\section*{The dielectric-loss force limit of piezoelectric readout}

\subsection*{Model and conventions}

A piezoelectric transducer turns a force into a charge, and the loss in its dielectric adds a random charge to this signal. The force that would produce the same charge as the noise sets the limit of the readout.

The transducer is linear and has one displacement $x$, along which the external force $F$ acts. One electrode is grounded. The other, the live electrode, has the potential $V$ and has received the charge $Q$ from the external circuit. Without inertia and loss,
\begin{equation}\label{eq:static}
F=kx-GV,\qquad Q=Gx+CV .
\end{equation}
Here $k$ is the short-circuit stiffness ($V=0$), $C$ is the clamped capacitance ($x=0$), and $G$ is the charge per displacement at short circuit. The coefficient $G$ is real and nonzero. Because the same $G$ stands in both equations, the work $F\,dx+V\,dQ$ is the differential of a stored energy,
\begin{equation}\label{eq:energy}
U=\tfrac12 kx^2+\tfrac12 CV^2 .
\end{equation}

Harmonic quantities vary as $e^{i\omega t}$, with $\omega=2\pi f>0$. Spectral densities are one-sided and per hertz, so the mean square of a noise is $\int_0^\infty S\,df$. The square root of $S$ is called the amplitude density. A linear response with transfer function $H$ multiplies a spectral density by $|H|^2$, and the densities of independent noises add.

The transducer is in thermal equilibrium at a temperature $T$ with $\hbar\omega\ll k_BT$. Under these conditions Nyquist's theorem holds: a passive linear element of admittance $Y$ has a short-circuit current noise of density $4k_BT\,\mathrm{Re}\,Y$. In its mechanical form, an element of impedance $Z$ (force divided by velocity) exerts a force noise of density $4k_BT\,\mathrm{Re}\,Z$.

\subsection*{Problem 1. The strength of the coupling}

Find the stiffness with open electrodes and the capacitance with no applied force. Express both through
\begin{equation}\label{eq:K}
K^2=\frac{G^2}{kC},
\end{equation}
and interpret $K^2$ as a ratio of energies.

\paragraph{Solution.}
Open, initially uncharged electrodes keep $Q=0$, so a displacement produces the voltage $V=-Gx/C$.

\begin{quote}
\emph{Predict the next step.} Does this voltage make the transducer stiffer or softer, and does the answer depend on the sign of $G$?
\end{quote}

Inserting the voltage into the first of Eqs.~\eqref{eq:static} gives
\begin{equation}
F=\left(k+\frac{G^2}{C}\right)x=k(1+K^2)\,x .
\end{equation}
The transducer is stiffer for either sign of $G$. With no applied force the displacement is $x=GV/k$, and the charge becomes
\begin{equation}
Q=\left(C+\frac{G^2}{k}\right)V=C(1+K^2)\,V .
\end{equation}
The free capacitance therefore exceeds the clamped one by the same factor, $1+K^2$.

At open circuit the electrical term of Eq.~\eqref{eq:energy} is $G^2x^2/(2C)$ and the mechanical term is $kx^2/2$. Their ratio is $K^2$. The electrical share of the total stored energy is
\begin{equation}\label{eq:chi}
\chi=\frac{K^2}{1+K^2}.
\end{equation}

\subsection*{Problem 2. The charge noise of a lossy capacitor}

Describe the dielectric loss by replacing the clamped capacitance with
\begin{equation}\label{eq:Ctilde}
\tilde C=C(1-i\tan\delta),
\end{equation}
where the loss tangent $\tan\delta>0$ belongs to the clamped transducer at the frequency considered. Find the spectral density of the noise charge that flows through a short circuit while $x$ is held at zero.

\paragraph{Solution.}
The current is $i\omega Q$, so the clamped admittance is
\begin{equation}
Y=i\omega\tilde C=i\omega C+g,\qquad g=\omega C\tan\delta .
\end{equation}
The lossy capacitor is thus a lossless one in parallel with a conductance $g$. A voltage $V_0\cos\omega t$ drives the current $gV_0\cos\omega t-\omega CV_0\sin\omega t$ and dissipates the mean power $gV_0^2/2$. This power is positive, which confirms the sign in Eq.~\eqref{eq:Ctilde}. Nyquist's theorem gives the current noise
\begin{equation}
S_I=4k_BT\,\omega C\tan\delta .
\end{equation}

\begin{quote}
\emph{Predict the next step.} At constant $C$ and $\tan\delta$ the current noise rises with frequency. Does the charge noise rise as well?
\end{quote}

It falls. The noise charge $Q_n$ is the time integral of the noise current, so its transfer function is $1/(i\omega)$ and its density is $S_I/\omega^2$:
\begin{equation}\label{eq:SQ}
S_Q=\frac{4k_BT\,C\tan\delta}{\omega}.
\end{equation}

The factor 4 can be checked on a capacitor with a frequency-independent conductance $g$. At open circuit its noise current flows into its own admittance, and the mean square voltage is
\begin{equation}
\int_0^\infty\frac{4k_BT\,g}{g^2+(2\pi fC)^2}\,df=\frac{k_BT}{C}.
\end{equation}
The mean stored energy is then $k_BT/2$, as the equipartition theorem requires.

\subsection*{Problem 3. Two noises referred to the input}

Give the transducer a mass $m$ and a mechanical loss factor $\eta>0$, so that the short-circuit stiffness becomes $k(1+i\eta)$ at the frequency considered. Take the mechanical and the dielectric loss to reside in separate elements with independent noises. Find the single force $F_{\mathrm{eq}}$ that has the same effect at the terminals as both noises together.

\paragraph{Solution.}
Inertia adds $-m\omega^2x$ to the force balance. The dynamic stiffness at short circuit is therefore
\begin{equation}\label{eq:kd}
k_d=k(1+i\eta)-m\omega^2=k(1-u^2+i\eta),
\end{equation}
where $u=\omega/\omega_0$ and $\omega_0=\sqrt{k/m}$ is the short-circuit resonance frequency. The mechanical impedance $k_d/(i\omega)$ has the real part $k\eta/\omega$. The mechanical loss thus produces a noise force $F_n$ of density
\begin{equation}\label{eq:Sm}
S_m=\frac{4k_BT\,k\eta}{\omega}.
\end{equation}
With both losses and both noises, Eqs.~\eqref{eq:static} become
\begin{equation}\label{eq:dynamic}
k_dx-GV=F+F_n,\qquad Q=Gx+\tilde CV+Q_n .
\end{equation}

\begin{quote}
\emph{Predict the next step.} The noise $F_n$ enters beside the signal $F$, whereas $Q_n$ enters after the force has been converted into charge. Which of the two acquires a factor $k_d$ when it is referred to the input?
\end{quote}

The first equation gives $x=(F+F_n+GV)/k_d$. Substituting this into the second and collecting terms yields
\begin{equation}\label{eq:terminal}
Q=\frac{G}{k_d}\,(F+F_{\mathrm{eq}})+C_tV,\qquad C_t=\tilde C+\frac{G^2}{k_d},
\end{equation}
where $C_t$ is the complex capacitance seen at the terminals and
\begin{equation}\label{eq:Feq}
F_{\mathrm{eq}}=F_n+\frac{k_d}{G}\,Q_n .
\end{equation}
The charge noise acquires the factor, because it is divided by the charge per force, $G/k_d$. The mechanical noise passes through the same response as the signal and is unchanged.

\subsection*{Problem 4. Charge readout or voltage readout}

Connect the terminals to a linear, noiseless load. Write its admittance as $i\omega C_L$, where $C_L$ may be complex and $C_t+C_L\neq0$. Find the output signal and the input-referred noise, and compare the short circuit with the open circuit.

\paragraph{Solution.}
The load draws the current $i\omega C_LV$ from the live electrode, so $Q=-C_LV$.

\begin{quote}
\emph{Predict the next step.} A large capacitor across the terminals lowers the noise voltage. Does it lower the smallest detectable force?
\end{quote}

Inserting $Q=-C_LV$ into Eq.~\eqref{eq:terminal} gives
\begin{equation}\label{eq:load}
V=-\frac{G}{k_d\,(C_t+C_L)}\,(F+F_{\mathrm{eq}}).
\end{equation}
The open circuit is the case $C_L=0$. The short circuit is the limit $C_L\to\infty$, in which $V$ vanishes and the charge tends to
\begin{equation}\label{eq:short}
Q=\frac{G}{k_d}\,(F+F_{\mathrm{eq}}).
\end{equation}
For each load the output is proportional to the sum $F+F_{\mathrm{eq}}$, and $F_{\mathrm{eq}}$ does not contain $C_L$. The capacitor lowers signal and noise by the same factor and leaves the detectable force unchanged. Charge readout and voltage readout consequently share one force limit. An amplifier noise that is independent of $F_n$ and $Q_n$ adds its own density to that of $F_{\mathrm{eq}}$, so it raises the total above this limit.

\subsection*{Problem 5. The force limit below resonance}

Find the dielectric contribution $S_d$ to the spectral density of $F_{\mathrm{eq}}$ and its form $S_F$ for $u\ll1$ and $\eta\ll1$. Then find the corresponding displacement noise and the mean square force noise in a band from $f_1$ to $f_2$.

\paragraph{Solution.}
The two terms of Eq.~\eqref{eq:Feq} are independent, so the density of $F_{\mathrm{eq}}$ is $S_m+S_d$, with $S_d=|k_d|^2S_Q/G^2$. Equations~\eqref{eq:SQ} and \eqref{eq:kd} give
\begin{equation}
S_d=\frac{4k_BT\,C\tan\delta}{\omega}\,\frac{k^2}{G^2}\left[(1-u^2)^2+\eta^2\right].
\end{equation}

\begin{quote}
\emph{Predict the next step.} Eliminate $G$ in favour of $K^2$. Which power of $k$ remains, and what becomes of $C$?
\end{quote}

By Eq.~\eqref{eq:K}, $Ck^2/G^2=k/K^2$. One power of $k$ remains, and $C$ is absorbed into the coupling:
\begin{equation}\label{eq:Sd}
S_d=\frac{4k_BT\,k\tan\delta}{\omega K^2}\left[(1-u^2)^2+\eta^2\right].
\end{equation}
The bracket equals $1-2u^2+u^4+\eta^2$, which for $u<1$ differs from one by at most $2u^2+\eta^2$. For $u\ll1$ and $\eta\ll1$ the dielectric-loss force limit is therefore
\begin{equation}\label{eq:SF}
\boxed{S_F=\frac{4k_BT\,k\tan\delta}{\omega K^2},\qquad K^2=\frac{G^2}{kC}.}
\end{equation}
Its other premises are a linear transducer with real $G$, thermal equilibrium with $\hbar\omega\ll k_BT$, and a noiseless linear load.

At short circuit the charge is $Gx+Q_n$, so the dielectric noise is equivalent to a displacement noise of density
\begin{equation}\label{eq:Sx}
S_x=\frac{S_Q}{G^2}=\frac{S_F}{k^2}=\frac{4k_BT\tan\delta}{\omega kK^2}.
\end{equation}
At fixed $K^2$ and $\tan\delta$, a softer transducer resolves a smaller force, while a stiffer one resolves a smaller displacement.

If $k$, $K^2$ and $\tan\delta$ are constant across a band that lies far below resonance, $S_F$ varies as $1/f$ there. Its integral is
\begin{equation}\label{eq:band}
F_{\mathrm{rms}}^2=\int_{f_1}^{f_2}S_F\,df=\frac{2k_BT\,k\tan\delta}{\pi K^2}\,\ln\frac{f_2}{f_1},
\end{equation}
so each octave within the band contributes the same mean square force.

\subsection*{Problem 6. Two checks and a comparison}

(a) Show that the two noise sources together satisfy Nyquist's theorem at the terminals. (b) Rewrite Eq.~\eqref{eq:SF} with the loss tangent of the free transducer. (c) Decide when the dielectric noise exceeds the mechanical noise.

\paragraph{Solution.}
(a) By Eqs.~\eqref{eq:Feq} and \eqref{eq:short}, the total short-circuit charge noise has the density
\begin{equation}\label{eq:total}
S_Q+\frac{G^2}{|k_d|^2}S_m=\frac{4k_BT}{\omega}\left(C\tan\delta+\frac{G^2k\eta}{|k_d|^2}\right).
\end{equation}
Since $\mathrm{Im}(1/k_d)=-k\eta/|k_d|^2$, the expression in parentheses is $-\mathrm{Im}\,C_t$. The terminal admittance $i\omega C_t$ has the real part $-\omega\,\mathrm{Im}\,C_t$. Multiplying this by $4k_BT/\omega^2$ reproduces Eq.~\eqref{eq:total}, as Nyquist's theorem requires.

(b) For $u\to0$ and $\eta\to0$ the terminal capacitance is
\begin{equation}\label{eq:free}
C_t=C(1+K^2)-iC\tan\delta .
\end{equation}

\begin{quote}
\emph{Predict the next step.} Is the loss tangent of the free transducer larger or smaller than the clamped one?
\end{quote}

It is smaller, because releasing the clamp raises the real part of the capacitance and leaves the imaginary part unchanged. The free loss tangent is $\tan\delta_f=\tan\delta/(1+K^2)$, and with Eq.~\eqref{eq:chi} the limit becomes
\begin{equation}
S_F=\frac{4k_BT\,k\tan\delta_f}{\omega\chi}.
\end{equation}
The clamped loss tangent thus goes with $K^2$ and the free one with $\chi$. Combining $\tan\delta$ with $\chi$ would overstate $S_F$ by the factor $1+K^2$.

(c) Adding Eqs.~\eqref{eq:Sm} and \eqref{eq:SF} gives the total force noise far below resonance,
\begin{equation}\label{eq:sum}
S_m+S_F=\frac{4k_BT\,k}{\omega}\left(\eta+\frac{\tan\delta}{K^2}\right).
\end{equation}
In the noise, the dielectric acts like an added mechanical loss factor $\tan\delta/K^2$. It is the larger contribution when $\tan\delta>K^2\eta$. At resonance the bracket in Eq.~\eqref{eq:Sd} is $\eta^2$, and the ratio $S_d/S_m$ becomes $\eta\tan\delta/K^2$, with both losses taken at $\omega_0$. The resonance amplifies the signal before the charge noise is added, and it amplifies $F_n$ along with the signal.

\subsection*{Problem 7. The constants of a cantilever}

A cantilever of length $L$ and width $b$ is clamped at one end and loaded by $F$ at its tip, whose deflection is $x$. It has a passive core of thickness $t_c$ and Young's modulus $Y_c$, with a piezoelectric film of thickness $h$ on each face. Use Euler--Bernoulli theory with small deflections and uniaxial stress. Treat each film as a sheet with uniform strain and field across its thickness, at the distance $z=(t_c+h)/2$ from the midplane. The electrodes cover the films and have no stiffness. The mass and the mechanical loss are lumped at the tip as a point mass and a damper.

In the films the axial stress $\sigma$, the axial strain $s$, the field $E$ and the electric displacement $D$ obey
\begin{equation}
\sigma=Y_ps-eE,\qquad D=es+\varepsilon E .
\end{equation}
Here $Y_p$ is the modulus at constant field, $e$ is the effective piezoelectric coefficient, and $\varepsilon$ is the permittivity at constant axial strain. Both films are poled in the same direction, normal to the beam, and $E$ and $D$ are measured along it. They are wired in parallel so that their fields are $+V/h$ and $-V/h$. The dielectric loss replaces $\varepsilon$ by $\varepsilon(1-i\tan\delta_p)$, while $e$, $Y_p$ and $Y_c$ stay real. Find $k$, $G$, $C$, $\tan\delta$ and $S_F$.

\paragraph{Solution.}
Let $w(\xi)$ be the deflection at the distance $\xi$ from the clamp. Choose its sign so that the film with the field $\pm V/h$ has the strain $\pm zw''$. The film stresses are then $\pm(Y_pzw''-eV/h)$, and each acts on the area $bh$ with the lever arm $\pm z$. Each film puts the charge $ezw''+\varepsilon V/h$ per unit area on the live electrode. The bending moment $M$ and the charge per length $q$ are therefore
\begin{equation}\label{eq:section}
M=Bw''-\theta V,\qquad q=\theta w''+\frac{C_0}{L}V,
\end{equation}
with
\begin{equation}\label{eq:B}
B=\frac{Y_cbt_c^3}{12}+2Y_pbhz^2,\qquad \theta=2ebz,\qquad C_0=\frac{2\varepsilon bL}{h}.
\end{equation}
Moment balance requires $M=F(L-\xi)$, so the curvature is $w''=[F(L-\xi)+\theta V]/B$. With $w(0)=w'(0)=0$, integration gives
\begin{equation}
x=\int_0^L(L-\xi)\,w''\,d\xi=\frac{FL^3}{3B}+\frac{\theta L^2}{2B}V,
\end{equation}
\begin{equation}
Q=\int_0^Lq\,d\xi=\frac{\theta L^2}{2B}F+\left(C_0+\frac{\theta^2L}{B}\right)V .
\end{equation}

\begin{quote}
\emph{Predict the next step.} The clamped capacitance is defined by holding the tip at $x=0$. Is it equal to $C_0$, the capacitance of the unstrained films?
\end{quote}

Solving the first relation for $F$ and inserting the result into the second puts both in the form of Eqs.~\eqref{eq:static}, with
\begin{equation}\label{eq:constants}
k=\frac{3B}{L^3},\qquad G=\frac{3\theta}{2L},\qquad C=C_0+\frac{\theta^2L}{4B}.
\end{equation}
The clamped capacitance exceeds $C_0$. With the tip held, $F=-GV$, and the beam still bends with the curvature $\theta V(3\xi/L-1)/(2B)$. The integral of $\theta w''$ over the length then supplies the extra charge $\theta^2LV/(4B)$.

The permittivity enters Eqs.~\eqref{eq:constants} through $C_0$ alone. The loss therefore leaves $k$ and $G$ real and gives the capacitance the imaginary part $-C_0\tan\delta_p$, so that
\begin{equation}\label{eq:tand}
\tan\delta=\frac{C_0}{C}\tan\delta_p .
\end{equation}
In Eq.~\eqref{eq:SF} the combination $k\tan\delta/K^2$ equals $(k/G)^2C_0\tan\delta_p$, and $k/G=2B/(\theta L^2)$. Inserting $\theta$ and $C_0$ gives
\begin{equation}\label{eq:beam}
S_F=\frac{8k_BT}{\omega}\,\frac{\varepsilon\tan\delta_p}{e^2}\,\frac{B^2}{bhz^2L^3}.
\end{equation}
The electrical properties of the film enter through the single combination $\varepsilon\tan\delta_p/e^2$. Since $B$ is proportional to $b$, the limit scales as $b/L^3$ for a given stack of layers, as long as the beam stays far below resonance.

\subsection*{Problem 8. A lead zirconate titanate cantilever at 100 Hz}

Model a cantilever with lead zirconate titanate films by the beam of Problem 7, at $T=300$ K and $f=100$ Hz. All parameters in the table are assumed, and the results belong to this model.

\begin{center}
\begin{tabular}{ll}
Quantity & Assumed value\\
\hline
Length $L$ & 1000 $\mu$m\\
Width $b$ & 100 $\mu$m\\
Core thickness $t_c$ & 10 $\mu$m\\
Film thickness $h$ & 1 $\mu$m\\
Core modulus $Y_c$ & 170 GPa\\
Film modulus $Y_p$ & 70 GPa\\
Piezoelectric coefficient $e$ & 10 C/m$^2$\\
Relative permittivity $\varepsilon/\varepsilon_0$ & 1000\\
Film loss tangent $\tan\delta_p$ & 0.02\\
Tip mass $m$ & 1 $\mu$g\\
Mechanical loss factor $\eta$ at 100 Hz & 0.002\\
\end{tabular}
\end{center}

Check the premises of Eq.~\eqref{eq:SF} and find the force limit. Confirm it from the charge and the voltage at the terminals, and compare it with the mechanical noise. Finally, find the dielectric force noise between 90 Hz and 110 Hz, taking the film properties as constant over this band.

\paragraph{Solution.}
The films lie at $z=5.50\,\mu\mathrm{m}$ from the midplane. Equations~\eqref{eq:B} give $B=1.84\,\mathrm{nN\,m^2}$, $\theta=11\,\mathrm{nC}$ and $C_0=1.771\,\mathrm{nF}$. From Eqs.~\eqref{eq:constants},
\begin{equation}
k=5.52\,\mathrm{N/m},\qquad G=16.5\,\mu\mathrm{C/m},\qquad C=1.787\,\mathrm{nF}.
\end{equation}
Equations~\eqref{eq:K} and \eqref{eq:tand} then give $K^2=0.0276$ and $\tan\delta=0.0198$.

The resonance lies at $\omega_0/2\pi=11.8$ kHz, so $u=0.00846$. The bracket in Eq.~\eqref{eq:Sd} is 0.99986, and the low-frequency form applies. The frequency $k_BT/(2\pi\hbar)=6.25$ THz lies far above 100 Hz, so the condition $\hbar\omega\ll k_BT$ is met as well. Equation~\eqref{eq:SF} yields
\begin{equation}
S_F=105\,\mathrm{pN^2/Hz},\qquad \sqrt{S_F}=10.2\,\mathrm{pN}/\sqrt{\mathrm{Hz}},
\end{equation}
and Eq.~\eqref{eq:beam} gives the same value. By Eq.~\eqref{eq:Sx}, the equivalent tip displacement has the amplitude density $1.85\,\mathrm{pm}/\sqrt{\mathrm{Hz}}$.

At short circuit the dielectric noise is $\sqrt{S_Q}=0.0306\,\mathrm{fC}/\sqrt{\mathrm{Hz}}$, and the charge per force is $G/k=2.99\,\mu\mathrm{C/N}$. At open circuit, Eq.~\eqref{eq:load} divides both by $|C_t|$, which is 1.84 nF according to Eq.~\eqref{eq:free}. The voltage noise is then $16.6\,\mathrm{nV}/\sqrt{\mathrm{Hz}}$ and the voltage per force is $1.63\,\mathrm{kV/N}$. For both readouts, the noise divided by the response per force equals $\sqrt{S_F}$.

\begin{quote}
\emph{Predict the next step.} Which lowers the total force noise more: removing the mechanical loss altogether, or halving the loss tangent of the films?
\end{quote}

Equation~\eqref{eq:sum} compares $\tan\delta/K^2=0.718$ with $\eta=0.002$. The dielectric density is 359 times the mechanical one, whose amplitude density is $0.540\,\mathrm{pN}/\sqrt{\mathrm{Hz}}$. Removing the mechanical loss lowers the total amplitude density by 0.14\,\%, whereas halving $\tan\delta_p$ lowers it by 29\,\%. The dielectric loss therefore sets the resolution of this model.

The total force noise bends from a mechanical floor into a rise as $\sqrt{\tan\delta_p}$ near $\tan\delta_p=5.6 \times 10^{-5}$, where $\tan\delta=K^2\eta$ and the two contributions are equal. The figure shows the amplitude densities of the total and of both contributions against the film loss tangent, at $f=100$ Hz and $T=300$ K, with the other values of the table held fixed. The assumed film, with $\tan\delta_p=0.02$, lies a factor of 359 above the crossover, where the total is indistinguishable from the dielectric limit $\sqrt{S_F}$.

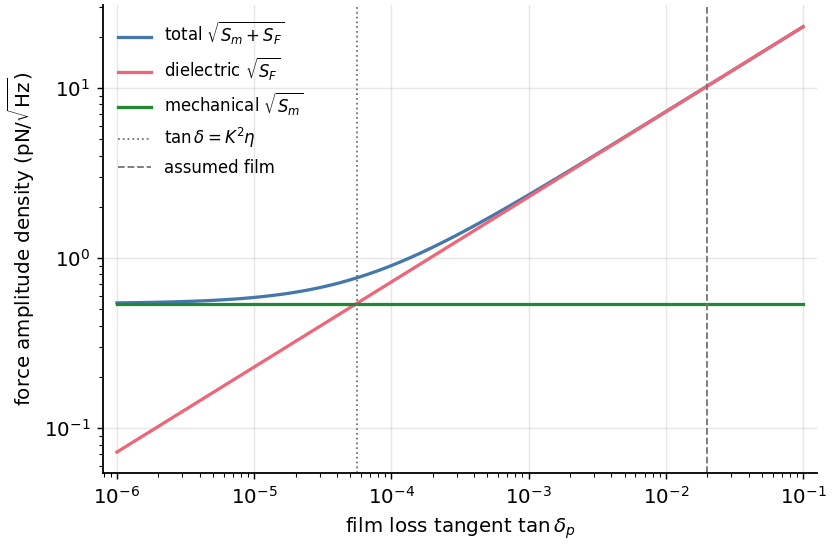

For the band from 90 Hz to 110 Hz, Eq.~\eqref{eq:band} gives $F_{\mathrm{rms}}=45.8$ pN. A sinusoidal tip force at 100 Hz with this root mean square value produces as much mean square output as the dielectric noise in the band. At 100 Hz itself, the dielectric-loss force limit of the model cantilever is $10.2\,\mathrm{pN}/\sqrt{\mathrm{Hz}}$.